\section*{Smallest opaque line with a perfectly dark centre}

\subsection*{1. Premises and conventions}

An isolated opaque line of width $w$ is imaged by a coherent projection lens. We seek the smallest $w$ for which the intensity at the centre of its image is zero. The premises are:

\begin{itemize}
\item \textbf{Mask.} The line is an infinitely long strip along $y$. The mask is thin: its amplitude transmission is 0 in the strip and 1 outside it.
\item \textbf{Illumination.} One monochromatic plane wave of vacuum wavelength $\lambda$ falls on the mask at normal incidence. Its electric field points along $y$.
\item \textbf{Lens.} The lens is free of aberrations, the image plane is in focus, and the field stays along $y$. Waves within the numerical aperture $\mathrm{NA}$ pass with equal amplitude; all others are blocked.
\item \textbf{Scale.} All lengths are referred to the wafer. For a reduction ratio $M$, the strip on the mask has width $Mw$.
\item \textbf{Intensity.} $I=|a|^2$, where the field amplitude $a$ is normalised to 1 for a mask without the line.
\end{itemize}

The origin $x=0$ lies at the centre of the line. The Fourier convention is
\begin{equation}
\hat g(f)=\int_{-\infty}^{\infty} g(x)\,e^{-2\pi i f x}\,dx ,\qquad
g(x)=\int_{-\infty}^{\infty}\hat g(f)\,e^{2\pi i f x}\,df ,
\end{equation}
and the sine integral is
\begin{equation}
\mathrm{Si}(u)=\int_0^u\frac{\sin t}{t}\,dt ,\qquad \mathrm{Si}(-u)=-\mathrm{Si}(u).
\end{equation}

\subsection*{2. The pupil in one dimension}

The mask does not vary along $y$, so every diffracted wave has $f_y=0$. Write $f$ for $f_x$. In an image medium of refractive index $n$ the wave vector has length $2\pi n/\lambda$ and $x$ component $2\pi f$. Hence
\begin{equation}
n\sin\theta=\lambda |f| .
\end{equation}
The lens passes $n\sin\theta\le \mathrm{NA}$, that is
\begin{equation}
|f|\le f_c,\qquad f_c=\frac{\mathrm{NA}}{\lambda}.
\end{equation}
A circular pupil thus acts on this object as a one-dimensional band limit. All passed waves have their electric field along $y$, so their amplitudes add as scalars.

\subsection*{3. Image amplitude}

Split the mask transmission into a clear field minus a slit:
\begin{equation}
t(x)=1-r(x),\qquad
r(x)=\begin{cases}1,&|x|<w/2,\\ 0,&|x|>w/2.\end{cases}
\end{equation}
Imaging is linear in amplitude, so the two parts may be imaged separately. The clear field contains the frequency $f=0$ alone, which the lens passes; its image is 1. The image of the slit is
\begin{equation}
s(x)=\int_{-f_c}^{f_c}\hat r(f)\,e^{2\pi i f x}\,df
=\int_{-f_c}^{f_c}\int_{-w/2}^{w/2}e^{2\pi i f(x-x')}\,dx'\,df .
\end{equation}
The integrand is continuous and both ranges are finite, so the order of integration may be exchanged. The frequency integral gives
\begin{equation}
\int_{-f_c}^{f_c}e^{2\pi i f(x-x')}\,df=\frac{\sin\left[2\pi f_c(x-x')\right]}{\pi(x-x')},
\end{equation}
with the value $2f_c$ at $x'=x$ by continuity. Substitute $\tau=2\pi f_c(x-x')$. Then $dx'/(x-x')=-d\tau/\tau$, and the minus sign is absorbed by reversing the limits:
\begin{equation}
s(x)=\frac1\pi\int_{2\pi f_c(x-w/2)}^{2\pi f_c(x+w/2)}\frac{\sin\tau}{\tau}\,d\tau .
\end{equation}
Introduce the dimensionless half-width and position
\begin{equation}
u=\pi f_c w=\frac{\pi\,\mathrm{NA}\,w}{\lambda},\qquad v=2\pi f_c x .
\end{equation}
The limits become $v-u$ and $v+u$. Since $\mathrm{Si}$ is odd, $a=1-s$ reads
\begin{equation}
a(v)=1-\frac1\pi\left[\mathrm{Si}(u+v)+\mathrm{Si}(u-v)\right].
\label{eq:profile}
\end{equation}
The amplitude is real and even in $v$. The edges of the line lie at $v=\pm u$.

\subsection*{4. Centre intensity}

At $v=0$ the two terms are equal:
\begin{equation}
a(0)=1-\frac2\pi\,\mathrm{Si}(u),\qquad
I(0)=\left[1-\frac2\pi\,\mathrm{Si}\!\left(\frac{\pi\,\mathrm{NA}\,w}{\lambda}\right)\right]^2 .
\label{eq:centre}
\end{equation}
Two limits check this result. For $w\to0$, $\mathrm{Si}(u)\to0$ and $I(0)\to1$: the line vanishes. For $w\to\infty$, the Dirichlet integral $\mathrm{Si}(\infty)=\pi/2$ gives $I(0)\to0$: the centre lies in the shadow of an unlimited opaque area.

The centre is perfectly dark if and only if
\begin{equation}
\mathrm{Si}(u)=\frac\pi2 .
\label{eq:cond}
\end{equation}
The slit image then has amplitude 1 at its centre and cancels the clear field there.

\subsection*{5. The first root exists and is unique in its interval}

The derivative $\mathrm{Si}'(u)=\sin u/u$ is positive for $0<u<\pi$, so $\mathrm{Si}$ rises strictly from 0 to $\mathrm{Si}(\pi)$. It remains to show that $\mathrm{Si}(\pi)>\pi/2$. Define
\begin{equation}
b_m=\int_{m\pi}^{(m+1)\pi}\frac{|\sin t|}{t}\,dt .
\end{equation}
The factor $|\sin t|$ repeats with period $\pi$ while $1/t$ falls, so the $b_m$ decrease strictly to zero. The Dirichlet integral, split at multiples of $\pi$, gives for $m_0\ge1$
\begin{equation}
\mathrm{Si}(m_0\pi)-\frac\pi2=-\sum_{m=m_0}^{\infty}(-1)^m b_m .
\end{equation}
An alternating series with strictly decreasing terms has the sign of its first term. The right-hand side therefore has the sign of $(-1)^{m_0+1}$. For $m_0=1$ it is positive, so $\mathrm{Si}(\pi)>\pi/2$.

Condition \eqref{eq:cond} thus has one root $u_1$ in $(0,\pi)$, and this is its smallest positive root. The alternating signs also give one root in each later interval $(m\pi,(m+1)\pi)$, where $\mathrm{Si}$ is monotonic. A perfectly dark centre therefore recurs at larger widths; $u_1$ gives the smallest.

\subsection*{6. Value of the root}

The curvature of $\mathrm{Si}$ is
\begin{equation}
\mathrm{Si}''(u)=\frac{u\cos u-\sin u}{u^2}.
\end{equation}
The numerator is 0 at $u=0$ and has derivative $-u\sin u<0$ on $(0,\pi)$. Hence $\mathrm{Si}''<0$ there: $\mathrm{Si}$ is concave and $\sin u/u$ decreases.

Apply Newton's method to $\mathrm{Si}(u)-\pi/2$:
\begin{equation}
u^{(j+1)}=u^{(j)}-\frac{u^{(j)}}{\sin u^{(j)}}\left[\mathrm{Si}(u^{(j)})-\frac\pi2\right],\qquad u^{(0)}=\frac\pi2 .
\end{equation}
Because $\sin t<t$ for $t>0$, $\mathrm{Si}(\pi/2)<\pi/2$, so the start lies below $u_1$. The tangent of a concave function lies above the function. Its zero therefore cannot lie beyond $u_1$, and the iterates increase towards a limit. At that limit the Newton correction vanishes, so the limit is $u_1$. The first three iterates are
\begin{equation}
u^{(1)}=1.88501,\qquad u^{(2)}=1.92571,\qquad u^{(3)}=1.92645.
\end{equation}
The third agrees with the root to better than one part in a million. With $w=u\lambda/(\pi\,\mathrm{NA})$ the required width is
\begin{equation}
\boxed{\,w_1=\frac{u_1}{\pi}\,\frac{\lambda}{\mathrm{NA}}=0.6132\,\frac{\lambda}{\mathrm{NA}}\,}
\label{eq:w1}
\end{equation}

\subsection*{7. Image profile on either side of $w_1$}

Differentiate \eqref{eq:profile} with respect to $v$:
\begin{equation}
a'(v)=\frac1\pi\left[\frac{\sin(u-v)}{u-v}-\frac{\sin(u+v)}{u+v}\right].
\end{equation}
Take $0<u\le\pi$, that is $w\le\lambda/\mathrm{NA}$, and $0<v<u$. Then $u-v$ lies in $(0,\pi)$ and the first term is positive. There are two cases for the second:

\begin{itemize}
\item If $u+v<\pi$, it is smaller than the first, since $\sin t/t$ decreases on $(0,\pi)$.
\item If $\pi\le u+v<2\pi$, it is zero or negative before subtraction.
\end{itemize}

In both cases $a'(v)>0$: the amplitude rises from the centre to the edge. At the edge,
\begin{equation}
a(u)=1-\frac{\mathrm{Si}(2u)}{\pi}>0 ,
\end{equation}
because $\mathrm{Si}(2u)\le\mathrm{Si}(\pi)<\pi$ for $2u\le2\pi$. Three cases follow.

\textbf{Narrower line, $w<w_1$.} Here $a(0)>0$. The amplitude is positive throughout the line, and the centre is its darkest point without being perfectly dark.

\textbf{Critical line, $w=w_1$.} Here $a(0)=0$, and the centre is the one dark point within the line. The amplitude is even in $v$, so its expansion starts at second order:
\begin{equation}
a(v)=\frac{\sin u_1-u_1\cos u_1}{\pi u_1^2}\,v^2+O(v^4).
\end{equation}
The intensity near the centre therefore grows as $v^4$.

\textbf{Wider line, $w_1<w\le\lambda/\mathrm{NA}$.} Here $a(0)<0$, while the edge amplitude is positive. The amplitude crosses zero once on each side of the centre. Between these two dark fringes $|a|$ falls from the centre outwards, so the centre is a local intensity maximum: a bright ripple.

The centre intensity of the ripple follows from \eqref{eq:centre}. $\mathrm{Si}$ rises up to $u=\pi$ and then falls until $u=2\pi$, so between the first and second roots of \eqref{eq:cond} the centre intensity peaks at $u=\pi$, or $w=\lambda/\mathrm{NA}$:
\begin{equation}
I_{\mathrm{peak}}=\left[1-\frac2\pi\,\mathrm{Si}(\pi)\right]^2=0.0320.
\end{equation}

The effect of a small width error follows from
\begin{equation}
\frac{da(0)}{dw}=-\frac2\pi\,\frac{\sin u}{u}\,\frac{du}{dw}
=-\frac{2\sin u}{\pi w},
\end{equation}
where $du/dw=u/w$. For $w=w_1(1+\delta)$ this gives
\begin{equation}
I(0)=\left(\frac{2\sin u_1}{\pi}\right)^2\delta^2+O(\delta^3)
=0.356\,\delta^2+O(\delta^3).
\end{equation}
To leading order, equal small errors of either sign raise the centre intensity equally.

\subsection*{8. Numerical illustration: a gate line}

Take a gate-layer line imaged at $\lambda=193$ nm with $\mathrm{NA}=0.75$, under the premises of Section 1. The unit of width is
\begin{equation}
\frac{\lambda}{\mathrm{NA}}=257.3\ \mathrm{nm},
\end{equation}
and \eqref{eq:w1} gives
\begin{equation}
w_1=157.8\ \mathrm{nm}.
\end{equation}
Equation \eqref{eq:centre} gives the centre intensity for a chosen line of 100 nm, for the critical line and for the line with the brightest first ripple:

\begin{center}
\begin{tabular}{lll}
Line & Width (nm) & $I(0)$ / clear field\\ \hline
chosen narrow line & 100.0 & 0.0809\\
critical line & 157.8 & 0\\
brightest first ripple & 257.3 & 0.0320
\end{tabular}
\end{center}

For the widest of these lines, setting \eqref{eq:profile} to zero with $u=\pi$ places the dark fringes at $x=\pm56.1$ nm, inside the edges at $\pm128.7$ nm. Widening the line from $w_1$ to $\lambda/\mathrm{NA}$ thus splits the single dark point at the centre into two, with a bright ripple between them.

The minimum at $x=0$ stays above zero for the narrow line, reaches zero for the critical line and gives way to two dark fringes for the widest line. The curves show the intensity near the centre of the three lines in the table, at $\lambda=193$ nm and $\mathrm{NA}=0.75$.

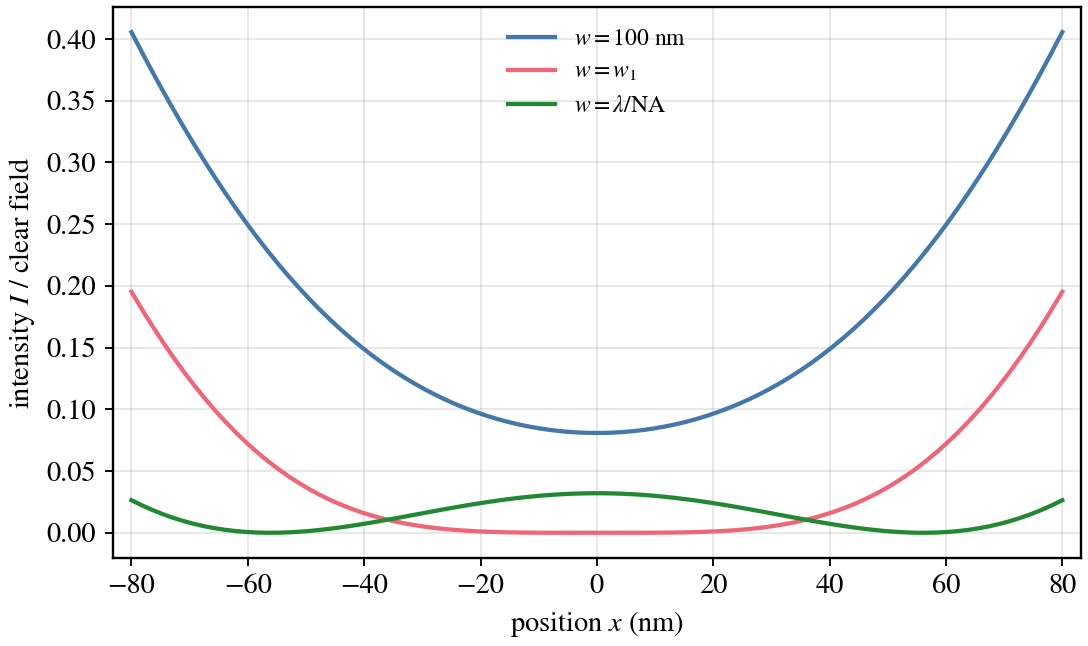

